Fourier components of a second-rank interaction under sample rotation

1. Conventions and premises

A sample turns in the right-handed sense about a fixed axis at a constant angular frequency ωᵣ > 0, with period τ = 2π/ωᵣ. The axis makes the angle θᵣ with the static magnetic field, 0 ≤ θᵣ ≤ π/2. Axes 1, 2, 3 are fixed in the rotor, with axis 3 along the rotation axis and the field in the 1–3 plane at t = 0. Seen from the rotor the field turns backwards, and its unit vector is

e(t) = (sin θᵣ cos ωᵣt, −sin θᵣ sin ωᵣt, cos θᵣ).  (1)

The interaction enters the spin Hamiltonian through the coefficient d(t) = e·A·e, where A is a real, symmetric, traceless tensor that is constant in the rotor frame. Couplings are angular frequencies and are divided by 2π when quoted in Hz. The Fourier components dₙ are defined by

d(t) = Σₙ dₙ exp(inωᵣt),  d₋ₙ = dₙ*,  (2)

so that the harmonic of order n ≥ 1 has the amplitude 2|dₙ|.

An axial coupling of strength b has A = (b/2)(3uuᵀ − 1), with the unit vector u = (sin β cos γ, sin β sin γ, cos β) in the rotor frame. Then d = b P₂(cos θ), where cos θ = e·u and P₂(ξ) = (3ξ² − 1)/2. A powder is an ensemble with u distributed uniformly over the sphere.

2. Statement

General tensor. The components with |n| > 2 vanish, and the others are

d₀ = A₃₃ P₂(cos θᵣ),
d₁ = (1/2)(A₁₃ + iA₂₃) sin 2θᵣ,
d₂ = (1/4)(A₁₁ − A₂₂ + 2iA₁₂) sin²θᵣ.  (3)

Axial coupling. With φ = ωᵣt + γ,

d(t) = b[P₂(cos β) P₂(cos θᵣ) + (3/4) sin 2β sin 2θᵣ cos φ + (3/4) sin²β sin²θᵣ cos 2φ].  (4)

Magic angle. At θᵣ = θₘ = arccos(1/√3) = 54.74° the mean d₀ vanishes for every tensor. For the axial coupling,

d₀ = 0,  |d₁| = |b sin 2β|/(2√2),  |d₂| = |b| sin²β/4.  (5)

Misset. At θᵣ = θₘ + δ, with δ in radians, the mean is d₀ = εA₃₃, where

ε = P₂(cos θᵣ) = (1/2) sin²δ − (1/√2) sin 2δ = −√2 δ + δ²/2 + O(δ³).  (6)

The distribution of d₀ over a powder is the distribution of d in the static powder scaled by ε, which is −√2 δ to first order in δ.

3. Proof

Put ψ = ωᵣt and insert (1) into e·A·e:

d = A₃₃ cos²θᵣ + sin 2θᵣ (A₁₃ cos ψ − A₂₃ sin ψ) + sin²θᵣ (A₁₁ cos²ψ + A₂₂ sin²ψ − A₁₂ sin 2ψ).

The double-angle formulas turn A₁₁ cos²ψ + A₂₂ sin²ψ into (A₁₁ + A₂₂)/2 + (1/2)(A₁₁ − A₂₂) cos 2ψ. A zero trace means A₁₁ + A₂₂ = −A₃₃, so the constant terms add up to A₃₃[cos²θᵣ − (1/2) sin²θᵣ] = A₃₃ P₂(cos θᵣ). The remaining terms oscillate as ψ or 2ψ, and their coefficients of exp(iψ) and exp(2iψ) are d₁ and d₂ of (3).

For the axial tensor,

A₃₃ = b P₂(cos β),
A₁₃ + iA₂₃ = (3b/4) sin 2β exp(iγ),
A₁₁ − A₂₂ + 2iA₁₂ = (3b/2) sin²β exp(2iγ).

Hence d₁ = (3b/8) sin 2β sin 2θᵣ exp(iγ) and d₂ = (3b/8) sin²β sin²θᵣ exp(2iγ). Adding each term of (2) to its complex conjugate gives (4).

At the magic angle cos²θₘ = 1/3, so that P₂(cos θₘ) = 0, sin²θₘ = 2/3 and sin 2θₘ = 2√2/3. These values give (5).

For the misset write P₂(cos θᵣ) = 1/4 + (3/4) cos 2θᵣ and expand cos(2θₘ + 2δ) with cos 2θₘ = −1/3. The result is (1 − cos 2δ)/4 − (1/√2) sin 2δ, which is (6). Finally, A₃₃ is the value that d would take in a static sample with the field along axis 3. A powder has no preferred direction, so A₃₃ has the same distribution as the static d, and d₀ = εA₃₃ has that distribution scaled by ε.

4. The smallest model: two spins and four levels

A dipolar coupling needs two spins, and two spins 1/2 have four levels. Take a proton I and a ¹³C nucleus S at a fixed distance r along u, with gyromagnetic ratios γH and γC. The spin operators are dimensionless, and z lies along the field. In SI units the dipolar Hamiltonian is

H(dip) = −ħb[I·S − 3(I·u)(S·u)],  b = −μ₀ħγHγC/(4πr³).  (7)

The model is defined by the high-field limit, in which both Larmor frequencies and their difference are large compared with |b| and ωᵣ, and the part of (7) that commutes with both Iz and Sz is retained. It has no further spins, no shielding anisotropy, no scalar coupling, no relaxation and no radio-frequency field during the evolution.

The retained part is −ħb(1 − 3cos²θ)IzSz. In the frame rotating at the two Larmor frequencies the Hamiltonian is therefore

H(t) = 2ħ d(t) IzSz,  d(t) = b P₂(cos θ(t)).  (8)

The four product states are eigenstates at all times. The two with parallel spins have the energy +ħd(t)/2, and the two with antiparallel spins have −ħd(t)/2. In the rotating frame the carbon spin thus precesses about z at +d(t) when the proton is up and at −d(t) when it is down.

5. Solution in closed form

Because H(t) is diagonal, its values at different times commute, and the propagator is U = exp(−2iΦ IzSz), with Φ(t) the integral of d from 0 to t. Integrating (4) gives

Φ(t) = d₀t + g(ωᵣt + γ) − g(γ),  g(φ) = z₁ sin φ + z₂ sin 2φ,  (9)

z₁ = 3b sin 2β sin 2θᵣ/(4ωᵣ),  z₂ = 3b sin²β sin²θᵣ/(8ωᵣ).

The two modulation indices have the magnitudes |z₁| = 2|d₁|/ωᵣ and |z₂| = |d₂|/ωᵣ. At the magic angle they are z₁ = b sin 2β/(√2 ωᵣ) and z₂ = b sin²β/(4ωᵣ).

Let the traceless part of the density operator start as transverse carbon magnetisation, ρ(0) = Sx, for which Tr Sx² = 1. The propagator turns the carbon spin about z by +Φ or −Φ according to the proton state, so

ρ(t) = Sx cos Φ + 2IzSy sin Φ,

s(t) = Tr[ρ(t)(Sx + iSy)] = cos Φ(t).  (10)

The spectrum of the signal s follows from the Jacobi–Anger expansion exp(iz sin φ) = Σₖ Jₖ(z) exp(ikφ), where Jₖ is the Bessel function of the first kind and sums run over all integers. Applied to both terms of g, it gives

exp[ig(φ)] = Σₖ Fₖ exp(ikφ),  Fₖ = Σₗ Jₖ₋₂ₗ(z₁) Jₗ(z₂).  (11)

The Fₖ are real. By (9) and (11),

exp(iΦ) = exp[−ig(γ)] Σₖ Fₖ exp(ikγ) exp[i(d₀ + kωᵣ)t].

Now average over a uniform distribution of γ at fixed β. The mean of exp[−ig(γ)] exp(ikγ) is Fₖ* = Fₖ, so the averaged signal is

s̄(t) = Σₖ Fₖ² cos[(d₀ + kωᵣ)t].  (12)

Each k contributes two lines, at ±(d₀ + kωᵣ), with the weight Fₖ²/2 each. At the magic angle the lines merge into a centre band at zero and sidebands at kωᵣ, with the weights

Wₖ = W₋ₖ = (Fₖ² + F₋ₖ²)/2.  (13)

Since exp(ig) has unit modulus, Parseval's theorem gives Σₖ Wₖ = 1.

6. Recovering the Fourier components from the signal

The mean d₀. The function g has the period 2π, so after N whole rotor periods (9) and (10) reduce to

s(Nτ) = cos(d₀Nτ) = cos[εb P₂(cos β) Nτ].  (14)

At the magic angle s(Nτ) = 1 for every orientation: the signal returns to its initial value after each turn. Away from it, (14) is the signal of a static pair with the coupling εb and the angle β to the field.

In a powder ξ = |cos β| is uniform between 0 and 1. The frequencies ±εb P₂(ξ) then have a density proportional to 1/|dP₂/dξ| = 1/(3ξ). This density diverges at ξ = 0, which gives two peaks at ±|εb|/2, and it ends at ξ = 1, which gives edges at ±|εb|. Sampling once per turn reproduces this pattern without folding if |εb| < ωᵣ/2.

The magnitudes |d₁| and |d₂|. At the magic angle define the moments M₂ = Σₖ (kωᵣ)² Wₖ and M₄ = Σₖ (kωᵣ)⁴ Wₖ. The first and second derivatives of exp(ig) with respect to φ have the squared moduli g′² and g′⁴ + g″². Moreover ωᵣg′ = d, and ωᵣ²g″ = ḋ is the time derivative of d. With ⟨…⟩ the mean over one turn, Parseval's theorem applied to these derivatives gives

M₂ = ⟨d²⟩,  M₄ = ⟨d⁴⟩ + ⟨ḋ²⟩.

Put p = |d₁|² and q = |d₂|², so that d is a sum of cos φ and cos 2φ with amplitudes of magnitude 2√p and 2√q. The required means are ⟨cos²φ⟩ = 1/2, ⟨cos⁴φ⟩ = 3/8, the same two values for cos 2φ, and ⟨cos²φ cos²2φ⟩ = 1/4. Products odd in cos φ average to zero. Therefore

M₂ = 2(p + q),
M₄ = 6p² + 24pq + 6q² + ωᵣ²(2p + 8q).  (15)

Eliminating p = M₂/2 − q leaves the quadratic equation

12q² − 6Bq + Q = 0,  B = M₂ + ωᵣ²,  Q = M₄ − (3/2)M₂² − ωᵣ²M₂.

Its larger root is at least B/4. If ωᵣ² > M₂, that root exceeds M₂/2 and would make p negative. Under this condition the spectrum fixes both magnitudes:

|d₂|² = [B − √(B² − 4Q/3)]/4,  |d₁|² = M₂/2 − |d₂|².  (16)

The powder second moment. By (5), p = b²ξ²(1 − ξ²)/2 and q = b²(1 − ξ²)²/16, whose means over ξ are b²/15 and b²/30. The powder therefore has M₂ = b²/5. This equals the static second moment, the mean of b²P₂(ξ)². Spinning at the magic angle thus conserves the second moment and places it in the sidebands.

7. Numbers and comparison with the statement

Let the pair model an isolated, rigid ¹³C–¹H bond in a carbon-doped oxide dielectric. The assumed parameters are r = 1.09 Å, γH/2π = 42.6 MHz/T and γC/2π = 10.7 MHz/T, and the results below are those of this model. Equation (7) gives b/2π = −23.3 kHz. At the magic angle, (5) gives:

β | |d₁|/2π (kHz) | |d₂|/2π (kHz)
0 | 0 | 0
π/6 | 7.14 | 1.46
π/4 | 8.25 | 2.92
π/3 | 7.14 | 4.37
π/2 | 0 | 5.83

A bond along the rotor axis stays at the magic angle to the field and has d(t) = 0. A bond perpendicular to the axis has z₁ = 0, so that by (11) its odd sidebands vanish and F₂ₗ = Jₗ(z₂).

Both harmonics are present at β = π/4. Take this orientation and ωᵣ/2π = 15 kHz, for which τ = 0.0667 ms. The modulation indices are z₁ = −1.099 and z₂ = −0.1944. Equations (11) and (13), summed over |l| ≤ 6, give:

k | Fₖ | F₋ₖ | Wₖ
0 | 0.7131 | 0.7131 | 0.50858
1 | -0.5142 | 0.4182 | 0.21963
2 | 0.0665 | 0.2051 | 0.02324
3 | 0.0223 | 0.0687 | 0.00261
4 | -0.0063 | 0.0201 | 0.00022

Sidebands with |k| > 2 appear although d(t) has no harmonic above the second, because the signal contains the exponential of the phase.

The centre band grows towards unit weight under fast rotation, whereas under slow rotation the weights oscillate and the higher sidebands become comparable with the first. The curves show W₀ to W₃ of (13) against the spinning frequency at the magic angle, for β = π/4 and b/2π = −23.3 kHz. The vertical line marks ωᵣ² = M₂, at ωᵣ/2π = 12.4 kHz, and to its right the condition for (16) holds.

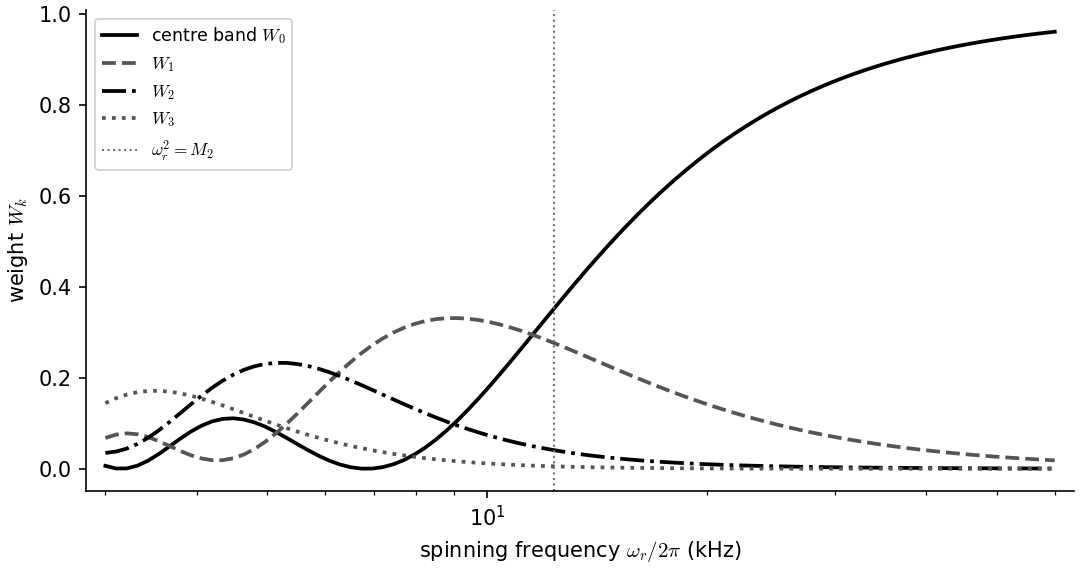

Summing the lines with |k| ≤ 12 gives M₂/ωᵣ² = 0.67991 and M₄/ωᵣ⁴ = 1.7369. The first ratio is below 1, so (16) applies. The next table compares the statement (5) with a numerical Fourier integral of b P₂(e·u) over one turn and with the values recovered from the sidebands of the four-level model.

Source | |d₁|/2π (kHz) | |d₂|/2π (kHz)
Statement (5) | 8.2457 | 2.9153
Fourier integral | 8.2457 | 2.9153
Sidebands and (16) | 8.2457 | 2.9153

The three routes agree to the figures shown.

Now let the axis be misset by δ = +0.5°, or 0.00873 rad. The closed form in (6) gives ε = −0.01230, and its first-order term gives −√2 δ = −0.01234. The pair with β = π/4 has P₂(cos β) = 1/4 and acquires the mean d₀/2π = 71.7 Hz, so by (12) each band splits into two lines 143 Hz apart.

For the powder the condition |εb| < ωᵣ/2 holds, and the signal sampled once per turn gives the static pattern scaled by ε. Its two peaks, which are |b|/2π = 23.3 kHz apart in the static sample, are |εb|/2π = 287 Hz apart under the misset rotation.